# Why does a d⁰ ion in an oxygen octahedron move off centre along [111], and what does pressure do to it?

## Question

In the pseudo-Jahn–Teller model of a perovskite such as BaTiO₃, the energy of the Ti ion displaced by $\mathbf Q$ from the centre of its oxygen octahedron is written as

$$U=\tfrac12K_0Q^2-2\sum_{i<j}\sqrt{\Delta^2+2F^2\,(Q_i^2+Q_j^2)} .$$

A $d^0$ ion has no orbital degeneracy, so I do not see what drives the distortion. Where does this surface come from, including the factors of 2? Why are its minima along [111], and what are the stationary points along [110] and [100]? If every ion sits in a [111] well, how can the model describe a tetragonal or an orthorhombic phase, and in what sense is the entropy step between phases $k_B\ln2$? Finally, how does hydrostatic pressure enter? I would like to see all the steps.

## Answer

The distortion is driven by the mixing of filled oxygen orbitals with empty $d$ orbitals of opposite parity. Inversion symmetry forbids this mixing when the cation is at the centre. A displacement allows it and pushes the filled levels down, and the centre becomes unstable when this gain exceeds the elastic cost.

### 1. Premises and conventions

**P1. Geometry.** Six oxygen atoms form a rigid regular octahedron, with one atom on each of the half-axes $\pm x,\pm y,\pm z$. The cation is displaced from the centre by $\mathbf Q=(Q_x,Q_y,Q_z)$. The indices $i,j,l$ denote three different axes, and $\sum_{i<j}$ runs over the pairs $xy$, $yz$, $xz$. A label such as [111] stands for all directions equivalent to it by cubic symmetry.

**P2. Born–Oppenheimer separation.** The nuclei are classical. Their potential energy is the energy of the electronic ground state at fixed $\mathbf Q$.

**P3. Active orbitals.** Independent electrons occupy nine orthonormal orbitals. Three are the cation orbitals $d_{xy},d_{yz},d_{xz}$, with energy $+\Delta$ at $\mathbf Q=0$. The other six are the oxygen $\pi$ combinations

$$|j;i\rangle=\frac{p_j(+i)+p_j(-i)}{\sqrt2},$$

where $p_j(\pm i)$ is the $p$ orbital that points along $+j$ on the oxygen at $\pm i$. All six have energy $-\Delta$, with $\Delta>0$, so the gap is $2\Delta$. There are twelve electrons, which at $\mathbf Q=0$ fill the oxygen combinations and leave the $d$ orbitals empty. This is the meaning of $d^0$ here, and it corresponds to the formal charges Ba²⁺, Ti⁴⁺, O²⁻.

**P4. Vibronic coupling.** The one-electron Hamiltonian $H$ is taken to first order in $\mathbf Q$. Of the first-order matrix elements, the model keeps those between $d_{ij}$ and $p_j(\pm i)$ for motion along the bond axis $i$. These describe the change of a $\pi$ bond with its length.

**P5. Everything else.** The nuclear repulsion and all other electrons, including those in the even oxygen combinations, contribute a harmonic energy $\tfrac12K_0Q^2$ with $K_0>0$.

### 2. The electronic levels

Define the vibronic constant

$$F=\Big\langle d_{xy}\Big|\frac{\partial H}{\partial Q_x}\Big|p_y(+x)\Big\rangle ,$$

with the overall sign of the $d$ orbitals chosen so that $F>0$. The reflection $x\to-x$ exchanges $p_y(+x)$ with $p_y(-x)$, and it reverses the signs of both $d_{xy}$ and $\partial H/\partial Q_x$. The two sign changes cancel, so the element with $p_y(-x)$ is also $F$.

Under inversion $d_{xy}$ is even and $|y;x\rangle$ is odd, so $H$ does not connect them at $\mathbf Q=0$. To first order, therefore,

$$\langle d_{xy}|H|y;x\rangle=\frac{F+F}{\sqrt2}\,Q_x=\sqrt2\,FQ_x .$$

Permutations of the axes are symmetries of the octahedron, so the same $F$ appears for every pair. The orbital $d_{ij}$ couples to $|j;i\rangle$ through $Q_i$ and to $|i;j\rangle$ through $Q_j$. Each oxygen combination belongs to a single pair, and the $9\times9$ Hamiltonian splits into three blocks. In the basis $d_{ij},\,|j;i\rangle,\,|i;j\rangle$,

$$H_{ij}=\begin{pmatrix}\Delta&\sqrt2FQ_i&\sqrt2FQ_j\\ \sqrt2FQ_i&-\Delta&0\\ \sqrt2FQ_j&0&-\Delta\end{pmatrix}.\tag{1}$$

Expanding the determinant along the first row gives

$$\det(\varepsilon-H_{ij})=(\varepsilon+\Delta)\left[\varepsilon^2-\Delta^2-2F^2(Q_i^2+Q_j^2)\right].$$

The three levels are thus

$$\varepsilon=-R_{ij},\quad-\Delta,\quad+R_{ij},\qquad R_{ij}=\sqrt{\Delta^2+2F^2(Q_i^2+Q_j^2)} .\tag{2}$$

The level at $-\Delta$ is the oxygen combination $Q_j|j;i\rangle-Q_i|i;j\rangle$, whose two couplings to $d_{ij}$ cancel. The orthogonal combination couples to $d_{ij}$ with strength $v=(R_{ij}^2-\Delta^2)^{1/2}$ and forms with it a bonding and an antibonding level.

Since $R_{ij}\ge\Delta$, the six lowest levels lie at or below $-\Delta$, and the three highest lie at or above $+\Delta$. The twelve electrons therefore form a closed shell, separated from the empty levels by at least $2\Delta$ at every $\mathbf Q$. The ground state is non-degenerate and meets no other surface. This is why the effect is called *pseudo*-Jahn–Teller.

Each block holds two electrons at $-R_{ij}$ and two at $-\Delta$. Adding the elastic energy and dropping the constant $-6\Delta$, we obtain

$$U(\mathbf Q)=\tfrac12K_0Q^2-2\sum_{i<j}R_{ij}.\tag{3}$$

This is the surface in the question. The 2 in front of the sum counts spins. The 2 under the root is the square of the $\sqrt2$ contributed by the two oxygen atoms on one axis.

### 3. Instability of the centre

For small displacements, $R_{ij}=\Delta+F^2(Q_i^2+Q_j^2)/\Delta+O(Q^4)$. Each $Q_i^2$ occurs in two of the three pairs, so

$$U=-6\Delta+\tfrac12\Big(K_0-\frac{8F^2}{\Delta}\Big)Q^2+O(Q^4).$$

There is no linear term, and the curvature is the same in all directions. It is negative when

$$\boxed{\;\Delta<\frac{8F^2}{K_0}\;}\qquad\text{that is,}\qquad g\equiv\frac{8F^2}{K_0\Delta}>1 .\tag{4}$$

The energy gain comes with added covalency. In the two-level problem of $d_{ij}$ and its oxygen partner, the bonding eigenvector is proportional to $(-v,\ \Delta+R_{ij})$. Its weight on the cation is

$$\frac{v^2}{v^2+(\Delta+R_{ij})^2}=\frac12\Big(1-\frac{\Delta}{R_{ij}}\Big),\tag{5}$$

which is zero at the centre and grows with $R_{ij}$.

The role of the $d^0$ configuration can be read from (2). Put $n$ electrons into each of the three antibonding levels, keeping $\Delta$, $F$ and $K_0$ fixed. The factor $-2$ in (3) becomes $-(2-n)$, and the curvature at the centre becomes $K_0-4(2-n)F^2/\Delta$. The softening is largest for empty $d$ levels, is halved for $n=1$ and vanishes for $n=2$.

### 4. The eight minima

Introduce the dimensionless quantities

$$\xi_i=\frac{\sqrt2FQ_i}{\Delta},\qquad r_{ij}=\frac{R_{ij}}{\Delta}=\sqrt{1+\xi_i^2+\xi_j^2}.$$

Summing $r_{ij}^2-1$ over the pairs gives $2(\xi_x^2+\xi_y^2+\xi_z^2)$. The elastic energy can therefore be written as a sum over pairs as well:

$$\tfrac12K_0Q^2=\frac{2\Delta}{g}\,(\xi_x^2+\xi_y^2+\xi_z^2)=\frac{\Delta}{g}\sum_{i<j}(r_{ij}^2-1).$$

Each pair then contributes $\Delta\,[(r_{ij}^2-1)/g-2r_{ij}]$ to (3). Completing the square in $r_{ij}$ gives

$$U=-3\Delta\Big(g+\frac1g\Big)+\frac{\Delta}{g}\sum_{i<j}(r_{ij}-g)^2 .\tag{6}$$

If $g\le1$, each square is smallest at the lowest allowed value $r_{ij}=1$, and the minimum is the centre.

If $g>1$, all three squares can vanish together. This requires $\xi_i^2+\xi_j^2=g^2-1$ for every pair. Subtracting these equations from one another shows that the three $\xi_i^2$ are equal, each being $(g^2-1)/2$. In the original variables,

$$\boxed{\;Q_x^2=Q_y^2=Q_z^2=Q_0^2=\frac{\Delta^2(g^2-1)}{4F^2}=\frac{16F^2}{K_0^2}-\frac{\Delta^2}{4F^2}\;}\tag{7}$$

The three signs are free, so there are **eight global minima along [111]**, at a distance $\sqrt3\,Q_0$ from the centre. The body diagonal is selected because each block has its own optimum $r_{ij}=g$, and equal components satisfy all three blocks at once.

The minimum energy is $U_{\min}=-3\Delta(g+1/g)$. At the centre every $r_{ij}$ equals 1, so (6) places the centre at $3W$ above the minima, where

$$W=\frac{\Delta\,(g-1)^2}{g}.\tag{8}$$

By (5), the six bonding electrons put a total of $3(1-1/g)$ electrons into the $d$ orbitals at a minimum.

### 5. All the other stationary points

Differentiating (3) gives

$$\frac{\partial U}{\partial Q_i}=\kappa_iQ_i,\qquad\kappa_i=K_0\Big[1-\frac g2\Big(\frac1{r_{ij}}+\frac1{r_{il}}\Big)\Big].\tag{9}$$

At a stationary point, each component has either $Q_i=0$ or $\kappa_i=0$. For $g\le1$, a non-zero $Q_i$ makes $\kappa_i$ positive, so the centre is the only stationary point.

Now take $g>1$. If $Q_i$ and $Q_j$ are both non-zero, then $\kappa_i=\kappa_j=0$. This implies $r_{il}=r_{jl}$ and hence $Q_i^2=Q_j^2$. The non-zero components of a stationary point thus have equal magnitude, and the points can be listed by the number of such components.

**Three non-zero components.** All $r_{ij}$ are equal, and $\kappa_i=0$ makes them equal to $g$. These are the eight minima (7).

**One non-zero component.** For a displacement along $x$ we have $r_{yz}=1$, while $\kappa_x=0$ gives $r_{xy}=r_{xz}=g$. Hence $\xi_x^2=g^2-1$, or $Q_x^2=2Q_0^2$. Two of the squares in (6) vanish and the third contributes $W$. There are six such [100] points, each at $W$ above the minima.

**Two non-zero components.** Put $\xi_x^2=\xi_y^2=u$ and $\xi_z=0$. Then $r_{xy}=r_1=\sqrt{1+2u}$ and $r_{xz}=r_{yz}=r_2=\sqrt{1+u}$. The condition $\kappa_x=0$ reads

$$\frac1{\sqrt{1+2u}}+\frac1{\sqrt{1+u}}=\frac2g .\tag{10}$$

The left side falls monotonically from 2 to 0 as $u$ grows from zero, so there is one positive root. There are twelve such [110] points, and by (6) their height above the minima is

$$E_b=\frac\Delta g\left[(r_1-g)^2+2\,(r_2-g)^2\right].\tag{11}$$

This height is positive, because $r_1$ and $r_2$ differ and cannot both equal $g$.

For an upper bound, note that $\kappa_x$ changes from negative to positive at the root of (10). The root is therefore the lowest point on the [110] line, and any other value of $u$ overestimates $E_b$. Choose $u=(g^2-1)/2$, which makes $r_1=g$ and $r_2=\sqrt{(g^2+1)/2}$. This $r_2$ lies between $(g+1)/2$ and $g$, so the bracket in (11) is less than $(g-1)^2/2$. Consequently

$$0<E_b<\tfrac12W,\qquad U_{[111]}<U_{[110]}<U_{[100]}<U(0).\tag{12}$$

Near the threshold the root can be found explicitly. With $\delta=g-1\to0$, equation (10) becomes $2-\tfrac32u=2-2\delta$ to first order, so $u=\tfrac43\delta$. Then $r_1-g=\delta/3$ and $r_2-g=-\delta/3$ to the same order, and

$$E_b\simeq\tfrac13\Delta\,\delta^2,\qquad E_b/W\to\tfrac13 .\tag{13}$$

### 6. Which points are saddles

A second differentiation of (9) gives the Hessian:

$$\frac{\partial^2U}{\partial Q_i^2}=\kappa_i+\frac{gK_0}{2}\,\xi_i^2\Big(\frac1{r_{ij}^3}+\frac1{r_{il}^3}\Big),\qquad\frac{\partial^2U}{\partial Q_i\,\partial Q_j}=\frac{gK_0}{2}\,\frac{\xi_i\xi_j}{r_{ij}^3}.$$

At the [111] point with all components positive, each off-diagonal element is $\tfrac14K_0(1-g^{-2})$, and each diagonal element is twice that. The eigenvalue along the body diagonal is $K_0(1-g^{-2})$. The two transverse eigenvalues are $\tfrac14K_0(1-g^{-2})$. All three are positive.

At a [100] point the Hessian is diagonal. The radial eigenvalue is $K_0(1-g^{-2})$, and the two transverse ones are $\kappa_y=\kappa_z=-\tfrac12K_0(g-1)$, which is negative.

At a [110] point the two eigenvalues in the $xy$ plane are $\tfrac12gK_0u\,(2r_1^{-3}+r_2^{-3})$ and $\tfrac12gK_0u\,r_2^{-3}$, both positive. The third is $\kappa_z=K_0(1-g/r_2)$. By (10), $1/g$ is the mean of $1/r_1$ and $1/r_2$. Since $r_2<r_1$, it follows that $r_2<g$, so $\kappa_z$ is negative.

| Point | Number | Height above the minima | Unstable directions | Type |
|---|---|---|---|---|
| [111] | 8 | 0 | 0 | minimum |
| [110] | 12 | $E_b$ | 1 | first-order saddle |
| [100] | 6 | $W$ | 2 | second-order saddle |
| centre | 1 | $3W$ | 3 | maximum |

Each octant contains one well, and a path to another well has to cross a coordinate plane. By reflection symmetry, the lowest point of such a plane is a stationary point of $U$, and by (12) it is a [110] saddle. An ion therefore needs an energy of at least $E_b$ to change wells.

### 7. Counting wells in the four phases

A statement about the crystal needs one more premise.

**P6. Independent sites.** Each ion occupies one of the eight wells, $\mathbf Q=Q_0(\sigma_x,\sigma_y,\sigma_z)$ with $\sigma_i=\pm1$. The rest of the crystal acts through prescribed fields $h_i$, the same at every site, which shift the well energies by $-\sum_ih_i\sigma_i$ and leave their shapes unchanged. The sites are otherwise independent. This description is adopted for $k_BT\ll E_b$ and $|h_i|\ll E_b$.

Wells of the same shape have the same vibrational partition function, which cancels from the occupation probabilities. The remaining sum over the eight wells factorises:

$$Z=\sum_{\sigma_x,\sigma_y,\sigma_z}\exp\Big(\sum_i\frac{h_i\sigma_i}{k_BT}\Big)=\prod_i2\cosh\frac{h_i}{k_BT}.$$

The three signs are thus independent variables, with means $m_i=\tanh(h_i/k_BT)$ and probabilities $(1\pm m_i)/2$. The entropies of independent variables add, so the configurational entropy per site is

$$S=k_B\sum_is(m_i),\qquad s(m)=-\frac{1+m}{2}\ln\frac{1+m}{2}-\frac{1-m}{2}\ln\frac{1-m}{2}.\tag{14}$$

Here $s(0)=\ln2$, and $s\to0$ as $m\to1$.

Define four phases by applying equal fields along none, one, two or three of the axes. The symmetry of each phase is the subgroup of the cubic group that leaves the mean displacement $Q_0(m_x,m_y,m_z)$ unchanged. In the saturated limit $h_i\gg k_BT$, each ordered component has its sign fixed, and each remaining component keeps both signs.

| Phase | $(m_x,m_y,m_z)$ | Symmetry | Accessible wells as $m\to1$ | $S$ as $m\to1$ |
|---|---|---|---|---|
| cubic | $(0,0,0)$ | $O_h$ | 8 | $3k_B\ln2$ |
| tetragonal | $(m,0,0)$ | $C_{4v}$ | 4 | $2k_B\ln2$ |
| orthorhombic | $(m,m,0)$ | $C_{2v}$ | 2 | $k_B\ln2$ |
| rhombohedral | $(m,m,m)$ | $C_{3v}$ | 1 | 0 |

In the saturated tetragonal phase, each ion is in one of the four [111] wells with $\sigma_x=+1$. The $y$ and $z$ components average to zero, so the *mean* displacement points along [100] although no ion rests at the [100] saddle. In the same way, the orthorhombic [110] direction is the average over two wells.

Between successive rows at the same $m$, the entropy falls by

$$S_{\rm step}=k_B\left[\ln2-s(m)\right]\;\longrightarrow\;k_B\ln2\qquad(m\to1).\tag{15}$$

Since $ds/dm=-\operatorname{artanh}m$ is negative for $0<m<1$, the step grows monotonically with $m$. Thus $k_B\ln2$ is the step for independent sites with saturated order, and partial order gives less. The fields are inputs in P6, so (15) compares the entropies of the four phases without fixing transition temperatures.

### 8. Hydrostatic pressure

**P7. Compression.** Pressure $p$ scales a cubic reference cell uniformly, from edge $a_0$ to $a=\lambda a_0$, independently of $\mathbf Q$. The bulk modulus is $B=B_0+B'p$ with constant $B_0$ and $B'$. The parameters of the surface follow power laws,

$$K_0\propto\lambda^{-n_K},\qquad F\propto\lambda^{-n_F},\qquad\Delta\propto\lambda^{-n_\Delta}.$$

Uniform scaling preserves the cubic symmetry, so sections 2 to 7 hold at each pressure with the scaled parameters. The definition of the bulk modulus gives $3\,d\ln\lambda/dp=-1/B$, which integrates to the Murnaghan form

$$\lambda=\Big(1+\frac{B'p}{B_0}\Big)^{-1/(3B')}.\tag{16}$$

Inserting the power laws into (4) gives

$$g(p)=g(0)\,\lambda^{\nu},\qquad\nu=n_K+n_\Delta-2n_F .\tag{17}$$

The sign of $\nu$ decides how $g$ changes: compression lowers $g$ if $\nu>0$ and raises it if $\nu<0$. For $\nu>0$ and $g(0)>1$, the condition $g=1$ is reached at $\lambda_c=g(0)^{-1/\nu}$. By (16), the corresponding pressure is

$$p_c=\frac{B_0}{B'}\left[g(0)^{3B'/\nu}-1\right].\tag{18}$$

From (17), $d\ln g/dp=-\nu/(3B)$. Just below $p_c$ we therefore have $\delta\simeq\nu(p_c-p)/(3B_c)$, with $B_c=B_0+B'p_c$. Equation (7) gives $Q_0^2\simeq\Delta^2\delta/(2F^2)$, and together with (13) this yields

$$Q_0^2\simeq\frac{\nu\Delta^2}{6F^2B_c}\,(p_c-p),\qquad E_b\simeq\frac{\nu^2\Delta}{27B_c^2}\,(p_c-p)^2,\tag{19}$$

where $\Delta$ and $F$ are taken at $p_c$. The eight wells merge continuously into the centre. Their displacement vanishes as the square root of $p_c-p$, and the barrier vanishes as its square.

### 9. Numerical illustration: a model of BaTiO₃ under pressure

The compiled lattice constants of tetragonal BaTiO₃ at 300 K are $a_t$ = 3.994 Å and $c_t$ = 4.034 Å (listed by Wikipedia). Take as reference the cube of equal volume, with edge $a_0=(a_t^2c_t)^{1/3}$ = 4.007 Å.

All other parameters are assumed, so the results below belong to the model and not to the material:

- At zero pressure, $\Delta$ = 1.5 eV, $F$ = 3 eV/Å and $K_0$ = 40 eV/Å².
- The exponents are $n_K$ = 12, $n_F$ = 4 and $n_\Delta$ = 2, which give $\nu$ = 6.
- The elastic constants are $B_0$ = 150 GPa and $B'$ = 4.

At zero pressure, $8F^2/K_0$ = 1.80 eV exceeds $\Delta$, so the centre is unstable, with $g$ = 1.20. Equation (7) gives $Q_0$ = 0.166 Å, which puts the wells 0.287 Å from the centre. Measured from the minima, the centre lies at 150 meV and the [100] saddles lie at 50 meV. The root of (10) is $u$ = 0.301, and (11) puts the [110] saddles at 14.2 meV. The ratio $E_b/W$ = 0.284 satisfies the bound (12).

The ordering (12) of the stationary points can be seen in the figure, which follows the surface (3) outward from the centre along [100], [110] and [111] with the zero-pressure parameters ($g$ = 1.20). The three curves leave the centre at the height $3W$ with the same negative curvature and separate only through the higher-order terms. The [111] curve falls furthest, to the well at $Q$ = 0.287 Å, while the lowest points along [110] and [100], at $E_b$ and $W$, are saddles that are unstable against a sideways displacement.

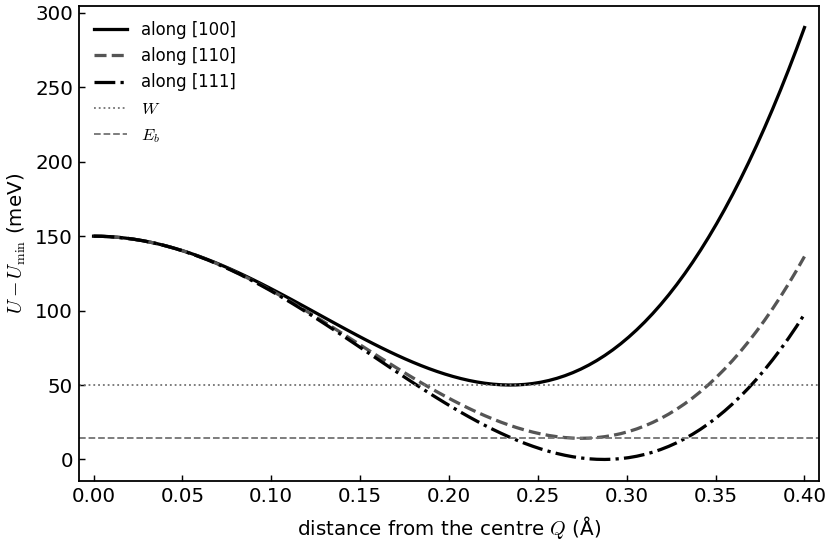

Repeating the calculation with the parameters scaled by (16) gives:

| $p$ (GPa) | $a$ (Å) | $g$ | $Q_0$ (Å) | $3W$ (meV) | $E_b$ (meV) | $E_b/k_B$ (K) |
|---|---|---|---|---|---|---|
| 0 | 4.007 | 1.200 | 0.166 | 150 | 14.2 | 165 |
| 4 | 3.974 | 1.141 | 0.135 | 79.4 | 7.86 | 91.2 |
| 8 | 3.943 | 1.089 | 0.105 | 34.1 | 3.51 | 40.8 |
| 12 | 3.916 | 1.044 | 0.0720 | 8.92 | 0.954 | 11.1 |

At 12 GPa the cell edge has shrunk by 2.3 %. The displacement retains 43 % of its zero-pressure value, and the barrier retains 6.7 %. The count of 8, 4, 2 and 1 wells rests on P6, which requires temperatures well below the entry in the last column, so its temperature range narrows as the pressure rises.

By (18), the wells of the model merge at $p_c$ = 16.5 GPa, where $a$ = 3.887 Å. Above this pressure $g<1$, and the surface has a single minimum with the cation at the centre of the octahedron.